# Extreme-value design rule for nickel pipes

## Statement

In a model of nickel pipes, let the largest pipe length at each of the $N$ gate edges of a chip have an exponential distribution of mean $\lambda$. Let the edges be independent, and let the chip fail if any pipe is longer than the distance from the silicide front to the junction. The yield of the chip is then set by the extreme value of the $N$ lengths, and when the failure probability per edge is small, the smallest distance that gives a target yield $Y$ is

$$d_Y\approx\lambda\ln\frac{N}{\ln(1/Y)} .$$

Suppose further that the number of pipes above any given length at an edge is Poisson distributed, and that in a preamorphised chip each of the pipe paths remains open independently with probability $s$. For $\ln(1/Y)\ll sN$, the rule then holds with $sN$ in place of $N$. The length to be inserted after treatment is still $\lambda$ if the remaining pipes are unchanged. It is $r\lambda$ if their lengths are multiplied by $r$, which fixes the trade between fewer pipes and longer pipes.

## Comments on the statement

**1. At the words "pipe", "edge" and "yield".** In the model used here, a nickel pipe is a filament of silicide that reaches from the nominal silicide front of a source or drain region towards the channel. Its length is its reach along the normal to the gate edge, measured from that front. A gate edge is one side of one gate, so a transistor contributes two, and all edges have the same width. The distance $d>0$ runs along the same normal from the front to the junction that a pipe must not cross, and it is the same at every edge. Logarithms are natural, and $\Pr$ denotes a probability. There are three premises.

- **P1.** The largest pipe length $L_i$ at edge $i$ is exponentially distributed, $\Pr(L_i>x)=e^{-x/\lambda}$ for $x\ge 0$, with the same $\lambda>0$ at each of the $N$ edges of a chip.
- **P2.** The lengths $L_1,\dots,L_N$ are mutually independent.
- **P3.** Edge $i$ fails when $L_i>d$. A chip works when none of its edges fails, and fails otherwise.

The yield is the probability that a chip works, so it is the yield limited by pipes. The task is to find the smallest $d$ at which it reaches a target $Y$, with $0<Y<1$.

**2. At "of mean $\lambda$".** The mean of a non-negative random length is the integral of its tail probability. To see this, write the length as $L=\int_0^\infty \mathbf 1(L>x)\,dx$, where the indicator $\mathbf 1$ is one when its condition holds and zero otherwise. The integrand is non-negative, so Tonelli's theorem allows the average to be taken under the integral. With P1,

$$\langle L_i\rangle=\int_0^\infty \Pr(L_i>x)\,dx=\int_0^\infty e^{-x/\lambda}\,dx=\lambda . \tag{1}$$

The parameter $\lambda$ therefore has two roles. It is the mean of the largest length at an edge, and it is the distance over which the tail falls by a factor $e$. Comment 11 shows that these roles separate when pipe paths are removed. By P1 and P3, the failure probability per edge is

$$p=e^{-d/\lambda}. \tag{2}$$

**3. At the step from one edge to the chip.** Let $M=\max(L_1,\dots,L_N)$ be the longest pipe on the chip. The statement $M\le x$ says that $L_i\le x$ holds for every $i$. By P2 the probability of this joint event is the product of the single probabilities, and by P1 the factors are equal:

$$\Pr(M\le x)=\prod_{i=1}^N\Pr(L_i\le x)=\left(1-e^{-x/\lambda}\right)^N . \tag{3}$$

By P3 the chip works when $M\le d$. Its yield as a function of distance is thus the distribution function of the maximum,

$$y(d)=\left(1-e^{-d/\lambda}\right)^N=(1-p)^N . \tag{4}$$

This function is continuous and rises strictly from 0 to 1 as $d$ goes from zero to infinity. There is consequently one distance $d_Y$ with $y(d_Y)=Y$, and the target is met for $d\ge d_Y$. Taking the $N$th root of (4) gives $1-e^{-d_Y/\lambda}=Y^{1/N}$. Solving for the exponential and taking its logarithm gives

$$d_Y=-\lambda\ln\left(1-Y^{1/N}\right). \tag{5}$$

No approximation has entered so far.

**4. At "when the failure probability per edge is small".** Define the positive number

$$a=\frac{\ln(1/Y)}{N}. \tag{6}$$

Then $Y^{1/N}=e^{-a}$, and the failure probability allowed at the target is $p=1-e^{-a}$. Inverting this relation gives

$$a=-\ln(1-p)=\int_0^p\frac{dt}{1-t}.$$

The integrand lies between $1$ and $1/(1-p)$, so

$$p<a<\frac{p}{1-p}. \tag{7}$$

Hence $a/p\to1$ as $p\to0$, and the conditions $p\ll1$ and $a\ll1$ are equivalent. Replacing $p$ by $a$ in $d_Y=\lambda\ln(1/p)$ gives the design rule

$$\boxed{\,d_Y\approx d_0=\lambda\ln\frac{N}{\ln(1/Y)}\,} \tag{8}$$

for P1 to P3 and $a\ll1$. The distance $d_0=\lambda\ln(1/a)$ is positive for $a<1$. The expansion is in $p$, and no condition has been placed on the product $Np$. The target therefore need not be close to one: any fixed $Y$ gives a small $a$ once $N$ is large enough.

**5. At the sign $\approx$.** The error of the rule follows by subtracting (8) from (5):

$$d_Y-d_0=\lambda\,g(a),\qquad g(a)=\ln\frac{a}{1-e^{-a}}. \tag{9}$$

By (7) the ratio under the logarithm exceeds one, so $g(a)>0$. For an upper bound, write $1-e^{-a}=2e^{-a/2}\sinh(a/2)$. This turns $g$ into

$$g(a)=\frac a2-\ln\frac{\sinh(a/2)}{a/2}.$$

Since $\sinh t>t$ for $t>0$, the subtracted logarithm is positive. For every $a>0$, then, $0<g(a)<a/2$, which means

$$0<d_Y-d_0<\frac{\lambda a}{2}=\frac{\lambda\ln(1/Y)}{2N}. \tag{10}$$

The rule falls short of the required distance, and adding $\lambda a/2$ to it is sufficient to meet the target. The expansion $\ln(\sinh t/t)=t^2/6+O(t^4)$ gives $g(a)=a/2-a^2/24+O(a^4)$, so the upper bound is also the leading term of the error.

**6. At the logarithm inside the logarithm.** Let $K$ count the failing edges on a chip. Each of $N$ independent edges fails with probability $p$, so $K$ is binomial with mean $Np$:

$$\Pr(K=k)=\binom Nk p^k(1-p)^{N-k}.$$

Keep $Y$ fixed, set $d=d_Y$ and let $N$ grow. The mean becomes

$$Np=N\left(1-e^{-\ln(1/Y)/N}\right)\longrightarrow \mu=\ln(1/Y). \tag{11}$$

For fixed $k$, the factor $\binom Nk p^k$ tends to $\mu^k/k!$ and the factor $(1-p)^{N-k}$ tends to $e^{-\mu}$. The count thus tends to a Poisson variable, and its probability of being zero is $e^{-\mu}=Y$.

This identifies the two logarithms in (8). The inner one converts the yield into an allowed mean number of failing edges per chip. Division by $N$ shares that allowance among the edges. The outer one converts the resulting probability per edge into a distance, by inverting the exponential tail.

**7. At "independent".** P2 was used to form the product in (3). A sufficient distance can be derived without it. By Boole's inequality, the probability that at least one of several events occurs is at most the sum of their probabilities, whatever their dependence. P1 and P3 then give $y(d)\ge1-Ne^{-d/\lambda}$, and the right side reaches $Y$ at

$$d_B=\lambda\ln\frac{N}{1-Y}. \tag{12}$$

Because $1-Y=e^{0}-e^{-\mu}$, the difference from the rule is $d_B-d_0=\lambda\ln[\mu/(1-e^{-\mu})]=\lambda g(\mu)$. The bounds on $g$ from comment 5 apply again:

$$0<d_B-d_0<\frac{\lambda}{2}\ln(1/Y). \tag{13}$$

As long as each edge obeys P1, dependence between edges can raise the required distance above $d_0$ by less than the right side of (13), and by no more. That bound tends to zero as $Y\to1$.

**8. At "extreme value".** Measure the length of the longest pipe from $\lambda\ln N$, in units of $\lambda$, by putting $x=\lambda(\ln N+z)$. Then $e^{-x/\lambda}=e^{-z}/N$, and for fixed real $z$ equation (3) becomes

$$\Pr\left(\frac M\lambda-\ln N\le z\right)=\left(1-\frac{e^{-z}}{N}\right)^N\longrightarrow\exp\left(-e^{-z}\right). \tag{14}$$

The limit is the Gumbel distribution. Setting it equal to $Y$ gives $z=-\ln\ln(1/Y)$, which reproduces (8). In this limit a larger $N$ shifts the distribution of $M$ and leaves its shape unchanged. By (8), ten times as many edges need an additional distance $\lambda\ln10$, or 2.30 times $\lambda$, at any target.

To locate the mean of $M$, consider a length with distribution function $(1-e^{-x/\lambda})^\nu$, where $\nu>0$ need not be an integer. Integrate its tail as in (1), with the substitution $u=1-e^{-x/\lambda}$, for which $dx=\lambda\,du/(1-u)$. The mean is $\lambda h(\nu)$, where

$$h(\nu)=\int_0^1\frac{1-u^\nu}{1-u}\,du=\sum_{k=1}^\infty\left(\frac1k-\frac1{k+\nu}\right)=\psi(1+\nu)+\gamma . \tag{15}$$

The sum comes from expanding $1/(1-u)$ as a geometric series and integrating its non-negative terms one by one. The last equality is the series for the digamma function $\psi$, and $\gamma$ is Euler's constant.

For $\nu=N$ the sum telescopes to $1+\tfrac12+\dots+\tfrac1N$, whose difference from $\ln N$ tends to $\gamma$. For large $N$, therefore, $\langle M\rangle\approx\lambda(\ln N+\gamma)$. Placing the junction at this mean corresponds to $z=\gamma$ in (14). It gives a limiting yield of $\exp(-e^{-\gamma})$, which is 57.0 %, whatever the value of $\lambda$.

**9. At "pipe paths".** P1 describes the largest pipe at an edge. To describe the removal of paths, a premise about the individual pipes is needed, since closing the path of the longest pipe leaves the second longest in its place.

- **P4.** Each path carries one pipe. At an untreated edge, the number of pipes longer than $x>0$ is Poisson distributed with a mean $m(x)$.

The largest length is at most $x$ when this number is zero, an event of probability $e^{-m(x)}$. Agreement with P1 requires $e^{-m(x)}=1-e^{-x/\lambda}$, and so fixes the mean:

$$m(x)=-\ln\left(1-e^{-x/\lambda}\right). \tag{16}$$

This function decreases with $x$, as a count of pipes longer than $x$ must. It grows without bound as $x\to0$, so the model contains arbitrarily many very short pipes. It is finite at every $x>0$, and in particular at $x=d$, where failure is decided.

**10. At "preamorphised".** The treatment of the source and drain regions is represented by one further premise.

- **P5.** After preamorphisation each path remains open with probability $s$, where $0<s\le1$, independently of its pipe length and of all other paths on the chip. An open path carries the same pipe as before, and a closed path carries none.

Suppose that an untreated edge would have $n$ pipes longer than $x$. The probability that all their paths are closed is $(1-s)^n$. Averaging over the Poisson distribution of $n$, with $m=m(x)$, gives the distribution of the largest remaining length $L^{(s)}$:

$$\Pr\left(L^{(s)}\le x\right)=\sum_{n=0}^\infty\frac{e^{-m}m^n}{n!}(1-s)^n=e^{-m}e^{(1-s)m}=e^{-sm}=\left(1-e^{-x/\lambda}\right)^s. \tag{17}$$

The pipe populations of different edges are taken as independent, which extends P2, and P5 preserves that independence. The product over edges then gives the yield of the treated chip,

$$y_s(d)=\left(1-e^{-d/\lambda}\right)^{sN}=y(d)^s. \tag{18}$$

This is (4) with $N$ replaced by $sN$. The algebra from (5) to (10) did not require $N$ to be an integer, so it carries over with $a$ replaced by $a/s$:

$$d_{0,s}=\lambda\ln\frac{sN}{\ln(1/Y)}=d_0-\lambda\ln\frac1s . \tag{19}$$

The condition for this form is $a/s\ll1$, and it falls short of the required distance by less than $\lambda a/(2s)$. At a fixed target, each halving of the number of open paths saves the same distance, $\lambda\ln2$.

If the layout instead fixes the distance at a value $D$, equation (18) reads $\ln y_s(D)=-sNm(D)$. The requirement $y_s(D)\ge Y$ then becomes a limit on the open fraction:

$$s\le s_{\max}=\frac{\ln(1/Y)}{N\,m(D)}=\frac{a}{m(D)}. \tag{20}$$

A value $s_{\max}\ge1$ means that the untreated chip already meets the target.

**11. At the length to be inserted after treatment.** The distribution (17) is the case $\nu=s$ of comment 8, so the mean of the largest length at a treated edge is

$$\left\langle L^{(s)}\right\rangle=\lambda h(s). \tag{21}$$

Each term of the sum in (15) increases with $\nu$, and $h(1)=1$. For $s<1$ the mean has therefore fallen below $\lambda$. The tail behaves differently. With $q=e^{-x/\lambda}$, l'Hôpital's rule gives

$$\lim_{x\to\infty}\frac{\Pr\left(L^{(s)}>x\right)}{e^{-x/\lambda}}=\lim_{q\to0}\frac{1-(1-q)^s}{q}=s . \tag{22}$$

The far tail is lowered by the factor $s$, while its decay length is still $\lambda$. An exponential distribution has equal mean and decay length, so for $s<1$ the treated edge does not obey P1. The length that belongs in (19) is the decay length. Inserting the mean (21) into (8) would give $h(s)\,d_0$, a distance that does not follow from the premises. Its effect on the number of failing edges is evaluated in comment 13.

**12. At the trade between fewer pipes and longer pipes.** Let P5 be modified so that the treatment also multiplies every remaining pipe length by a factor $r>0$. This replaces $x$ by $x/r$ in (17), which is the same as replacing $\lambda$ by $r\lambda$. With the abbreviation $\Lambda=\ln(1/a)=d_0/\lambda$, the rule becomes

$$d_{0,s,r}=r\lambda\,(\Lambda+\ln s). \tag{23}$$

The condition $a/s\ll1$ makes the bracket positive. The treated distance is then smaller than the untreated distance $\lambda\Lambda$ when

$$r<r_*=\frac{\Lambda}{\Lambda+\ln s}. \tag{24}$$

The length scale enters (23) as a factor, and the number of paths enters through a logarithm. At fixed $s$ and $Y$, a growing $N$ raises $\Lambda$ and drives $r_*$ towards one, so that a smaller relative lengthening is enough to cancel the gain.

**13. Beside the result, in numbers.** A chip has 2 × 10⁹ gate edges and a target yield of 99 %. Its layout provides a distance $D$ of 19 nm. The model parameters are an assumed decay length $\lambda$ of 0.8 nm and an assumed open fraction $s$ of 0.05 after preamorphisation, with pipe lengths unchanged. All results below belong to this model.

Equation (6) gives $a$ = 5.03 × 10⁻¹², so that $\Lambda$ = 26.02. For the treated chip $a/s$ = 1.01 × 10⁻¹⁰. Both $a$ and $a/s$ are far below one, as (8) and (19) require.

| Quantity | Untreated | Preamorphised |
|---|---|---|
| Safe distance from (8) and (19), in nm | 20.81 | 18.42 |
| Upper bound on its shortfall, in nm | 2.0 × 10⁻¹² | 4.0 × 10⁻¹¹ |
| Mean largest length per edge, in nm | 0.800 | 0.0635 |
| Yield at $D$ from (4) and (18), in % | 90.76 | 99.52 |

On the untreated chip the longest pipe has a mean $\lambda(\ln N+\gamma)$ of 17.6 nm. This is less than $D$, yet the chip misses the target. Allowing for arbitrary dependence between its edges, by (12), would add 0.0040 nm to its safe distance.

Preamorphisation lowers the mean largest length per edge by a factor of 12.6, but it lowers the safe distance by 11.5 %, or 2.40 nm. Using the reduced mean in (8) would suggest a distance of 1.65 nm. By (17), a treated chip built to that distance would have on average 1.4 × 10⁷ failing edges. By (24), the true saving would be cancelled if the remaining pipes were lengthened by 13.0 %.

For the given layout, (20) allows an open fraction of at most 0.104. The assumed fraction lies below this limit, so the preamorphised chip meets the target: it needs 18.42 nm and has 0.58 nm to spare.

How does the risk of losing a chip change with the distance to the junction? The plot shows the chip failure probability from (4) and (18) for $N$ = 2 × 10⁹, $\lambda$ = 0.8 nm and $s$ = 0.05: preamorphisation shifts the curve by 2.40 nm towards smaller distances without changing the slope of its tail, which brings it below the allowed value $1-Y$ at $D$. If the remaining pipes are also lengthened by the factor $r_*$ = 1.13, the curve falls more slowly and reaches $1-Y$ at the same 20.81 nm as that of the untreated chip.

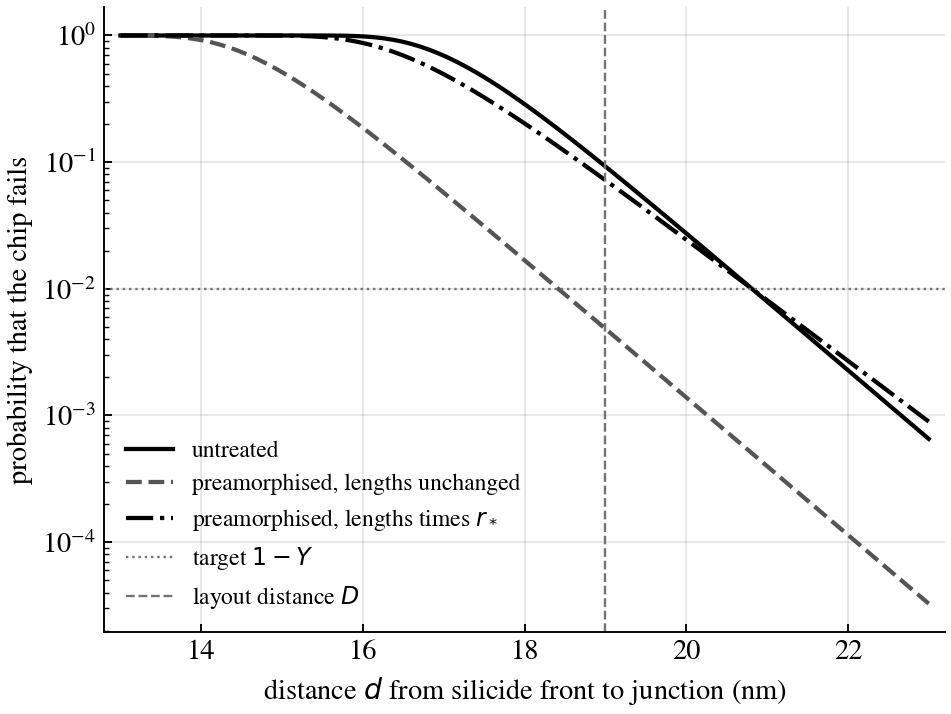

